Trap occupation under a minority-carrier injection pulse

Setting and conventions

A forward-bias pulse injects holes into the n-type base of a 4H-SiC pin diode. The base contains a centre with two charge states, a model of the boron-related D centre acting as a hole trap. A centre is called hole-occupied when its electron is absent, and electron-occupied otherwise. Let f be the hole-occupied fraction of the centres, p and n the free hole and electron densities, and c_p and c_n the capture coefficients, each a volume per time. Time t = 0 is the moment at which p and n have reached their constant pulse values, and f(0) = f₀. Emission during the pulse is neglected. Define

a = c_p p, b = c_n n, λ = a + b.

Here a is the rate at which an electron-occupied centre captures a hole, and b is the rate at which a hole-occupied centre captures an electron. The result to be derived is

f(t) = f∞ + (f₀ − f∞) exp(−λt), f∞ = c_p p/(c_p p + c_n n).

The fraction approaches f∞ at the rate λ = c_p p + c_n n.

First derivation: balance of capture fluxes

Let N_T be the density of centres. Electron-occupied centres have density N_T(1 − f) and capture holes at the total rate a N_T(1 − f) per volume. Each such capture adds one hole-occupied centre. Hole-occupied centres have density N_T f and capture electrons at the total rate b N_T f per volume. Each such capture removes one hole-occupied centre. Division of the balance by N_T gives

df/dt = a(1 − f) − b f = a − λf.

Multiply by exp(λt) and collect the terms in f:

d/dt [f exp(λt)] = a exp(λt).

Integration from 0 to t gives

f(t) exp(λt) − f₀ = (a/λ)[exp(λt) − 1],

and multiplication by exp(−λt) gives

f(t) = f₀ exp(−λt) + (a/λ)[1 − exp(−λt)].

With a/λ = f∞ this is the stated result. At the plateau the two fluxes are equal, a(1 − f∞) = b f∞.

Second derivation: the last arrival at a single centre

Consider one centre and two independent Poisson streams of arrivals, holes at rate a and electrons at rate b. A hole arrival leaves the centre hole-occupied, whatever its state was before. An electron arrival leaves it electron-occupied.

These streams reproduce the capture process. A hole arriving at a hole-occupied centre changes nothing, so it can be added to the description without altering the state. From the moment at which the centre becomes electron-occupied, the waiting time s to the next hole arrival has the density a exp(−as), because a Poisson stream has no memory. This is the waiting-time law of hole capture at rate a. The same argument with a replaced by b holds for electrons.

The state at time t is therefore set by the last arrival before t. Two cases exclude each other.

(i) No arrival occurs between 0 and t. The two streams are independent, so the probability is exp(−at) exp(−bt) = exp(−λt). The centre keeps its initial state, which is hole-occupied with probability f₀. The contribution is f₀ exp(−λt).

(ii) The last arrival is a hole, at a time between t − s − ds and t − s, with s between 0 and t. The probability of a hole arrival in that interval is a ds, and the probability that neither stream delivers anything in the remaining time s is exp(−λs). The contribution is

∫₀ᵗ a exp(−λs) ds = (a/λ)[1 − exp(−λt)].

If the last arrival is an electron, the centre is not hole-occupied and the contribution is zero. The sum is

f(t) = f₀ exp(−λt) + (a/λ)[1 − exp(−λt)],

in agreement with the first derivation. In this picture f∞ = a/(a + b) is the probability that the last arrival was a hole, given that an arrival has occurred, and exp(−λt) is the probability that the initial state has not yet been overwritten.

What each route assumes

Both routes assume two charge states, capture rates proportional to the free-carrier densities, no emission, and values of p and n that are uniform over the centres considered and constant during the pulse.

The first route assumes that the capture fluxes at each instant follow from the present densities of carriers and of centres in each state. It treats f as a continuous variable, the mean hole-occupied fraction. It uses averages and needs no independence between different centres. Constancy of p and n enters when the integrating factor is written as exp(λt).

The second route assumes Poisson arrivals at one centre and independence of the two streams. It yields a probability. By linearity of the expectation, the mean hole-occupied fraction of many identical centres equals this probability. If M centres are also independent of each other and all start electron-occupied, their hole-occupied fraction has the standard deviation √[f(1 − f)/M], which vanishes as M grows. Constancy of p and n enters when the probability of no arrival is written as exp(−λs).

Consequence for the minority-trap signal

After a pulse of length t_p the reverse bias is restored. Assume that the free carriers leave before the occupation changes, and that hole emission then returns all centres to the electron-occupied state. Let the junction be abrupt and one-sided, with its depletion edge inside a uniform base, and let the occupation be uniform in the depletion region. At fixed bias the capacitance C is proportional to the square root of the net positive charge density. This density is N₀ when all centres are electron-occupied, and each captured hole adds one positive charge. For N_T much smaller than N₀, the first-order amplitude is

ΔC/C = N_T f(t_p)/(2N₀).

The amplitude relative to complete filling is thus f(t_p). For f₀ = 0,

f(t_p) = f∞[1 − exp(−λt_p)].

A nearly full signal needs two conditions: c_p p much larger than c_n n, which brings f∞ close to 1, and λt_p much larger than 1, which brings the occupation close to f∞. The initial slope of f against t_p is λf∞ = c_p p, whereas the exponential rate is the sum c_p p + c_n n.

Injection also changes n. Let N_D be the net donor density, and let the trapped charge be small compared with the free-carrier charge. Neutrality of the base during the pulse then gives n = N_D + p, so

f∞ = c_p p/[c_p p + c_n(N_D + p)],

df∞/dp = c_p c_n N_D/[c_p p + c_n(N_D + p)]².

The derivative is positive, so the plateau rises with p. Its limit for p → ∞ is c_p/(c_p + c_n). Strong injection therefore does not by itself fill the trap: a nearly full signal also requires c_p much larger than c_n.

A numerical model

Take the assumed values N_D = 10¹⁵ cm⁻³, c_p = 10⁻⁸ cm³/s and c_n = 5 × 10⁻¹⁰ cm³/s, with f₀ = 0 and t_p = 1000 ns. The formulas give:

p (cm⁻³) | λ (s⁻¹) | f∞ | f(t_p)
10¹³ | 6.05 × 10⁵ | 0.165 | 0.0750
10¹⁴ | 1.55 × 10⁶ | 0.645 | 0.508
10¹⁵ | 1.10 × 10⁷ | 0.909 | 0.909
10¹⁶ | 1.06 × 10⁸ | 0.948 | 0.948

The limit of the plateau for p → ∞ is 0.952.

The pulse-end occupation f(t_p) = f∞[1 − exp(−λt_p)] is plotted against p together with its plateau f∞, for t_p = 1000 ns and 100 ns, with f₀ = 0, N_D = 10¹⁵ cm⁻³, c_p = 10⁻⁸ cm³/s and c_n = 5 × 10⁻¹⁰ cm³/s held fixed. At low injection both pulses end well below the plateau, and the shorter pulse needs a larger p to reach it. At high injection all three curves merge and level off at the limit c_p/(c_p + c_n), below complete filling.

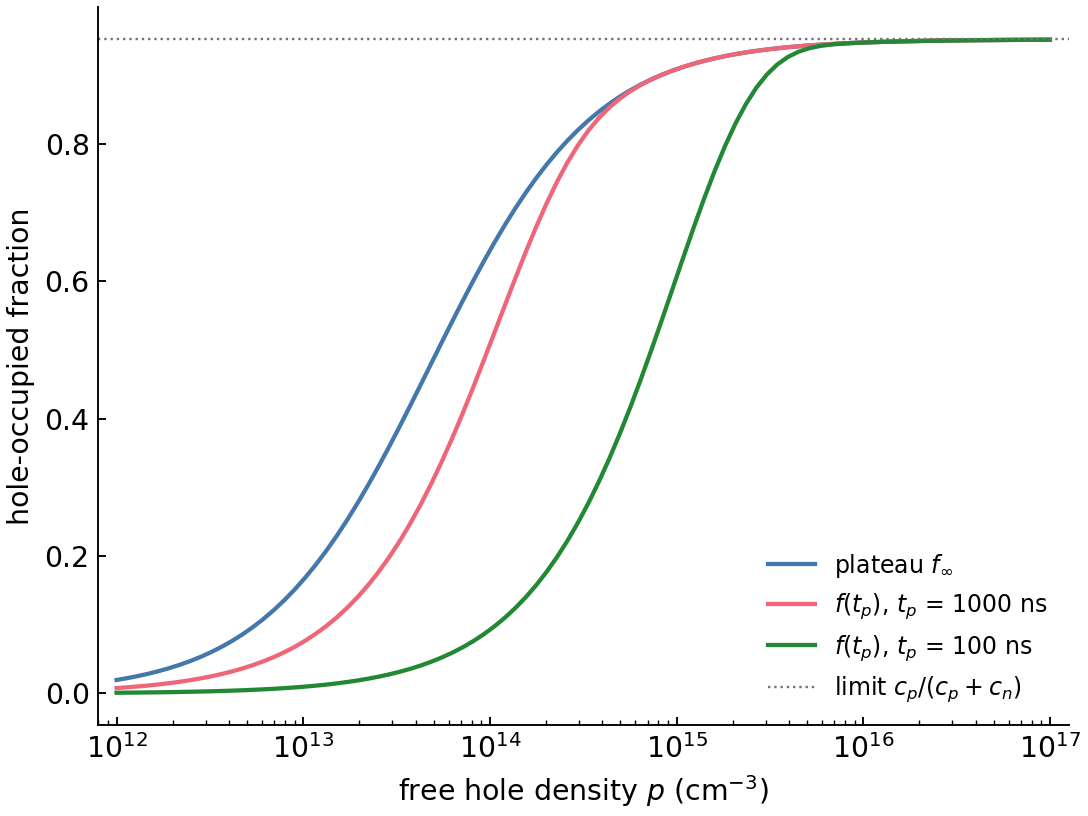

To find the injection needed for a plateau η, set c_p p/[c_n(N_D + p)] equal to ρ = η/(1 − η). With κ = c_p/c_n this gives

p = ρN_D/(κ − ρ), provided κ > ρ.

For η = 0.9 the model needs p = 8.18 × 10¹⁴ cm⁻³. The occupation comes within a fraction δ of its plateau after t = ln(1/δ)/λ. For δ = 0.01 and this p, the time is 507 ns.

The neglect of emission can be tested in the same model. With hole emission at rate e_p and electron emission at rate e_n, the balance becomes

df/dt = (a + e_n)(1 − f) − (b + e_p)f.

The approach rate becomes λ + e_n + e_p, and the plateau shifts by

[e_n(1 − f∞) − e_p f∞]/(λ + e_n + e_p).

The magnitude of this shift and the relative change of the rate are both at most (e_n + e_p)/λ.

For non-degenerate bands and a level degeneracy factor of 1, detailed balance gives

e_p = c_p N_V exp[−(E_T − E_V)/(k_B T)],
e_n = c_n N_C exp[−(E_C − E_T)/(k_B T)].

Here E_T is the trap level, E_V and E_C are the band edges, and N_V and N_C are the effective densities of states. Assume E_T − E_V = 0.6 eV, N_V = N_C = 2 × 10¹⁹ cm⁻³, and capture coefficients that injection does not change. The compiled band gap of 4H-SiC is 3.26 eV (Daiki Deguchi 2016, temperature not stated), which is used as the gap at T = 300 K. Then E_C − E_T = 2.66 eV and e_p = 16.7 s⁻¹, while e_n is smaller than e_p. Since λ rises with p, the largest value of (e_n + e_p)/λ in the table belongs to the lowest injection and is 2.8 × 10⁻⁵. This bounds the effect of emission on the tabulated plateaus and rates. These numbers are results of the model with its assumed parameters.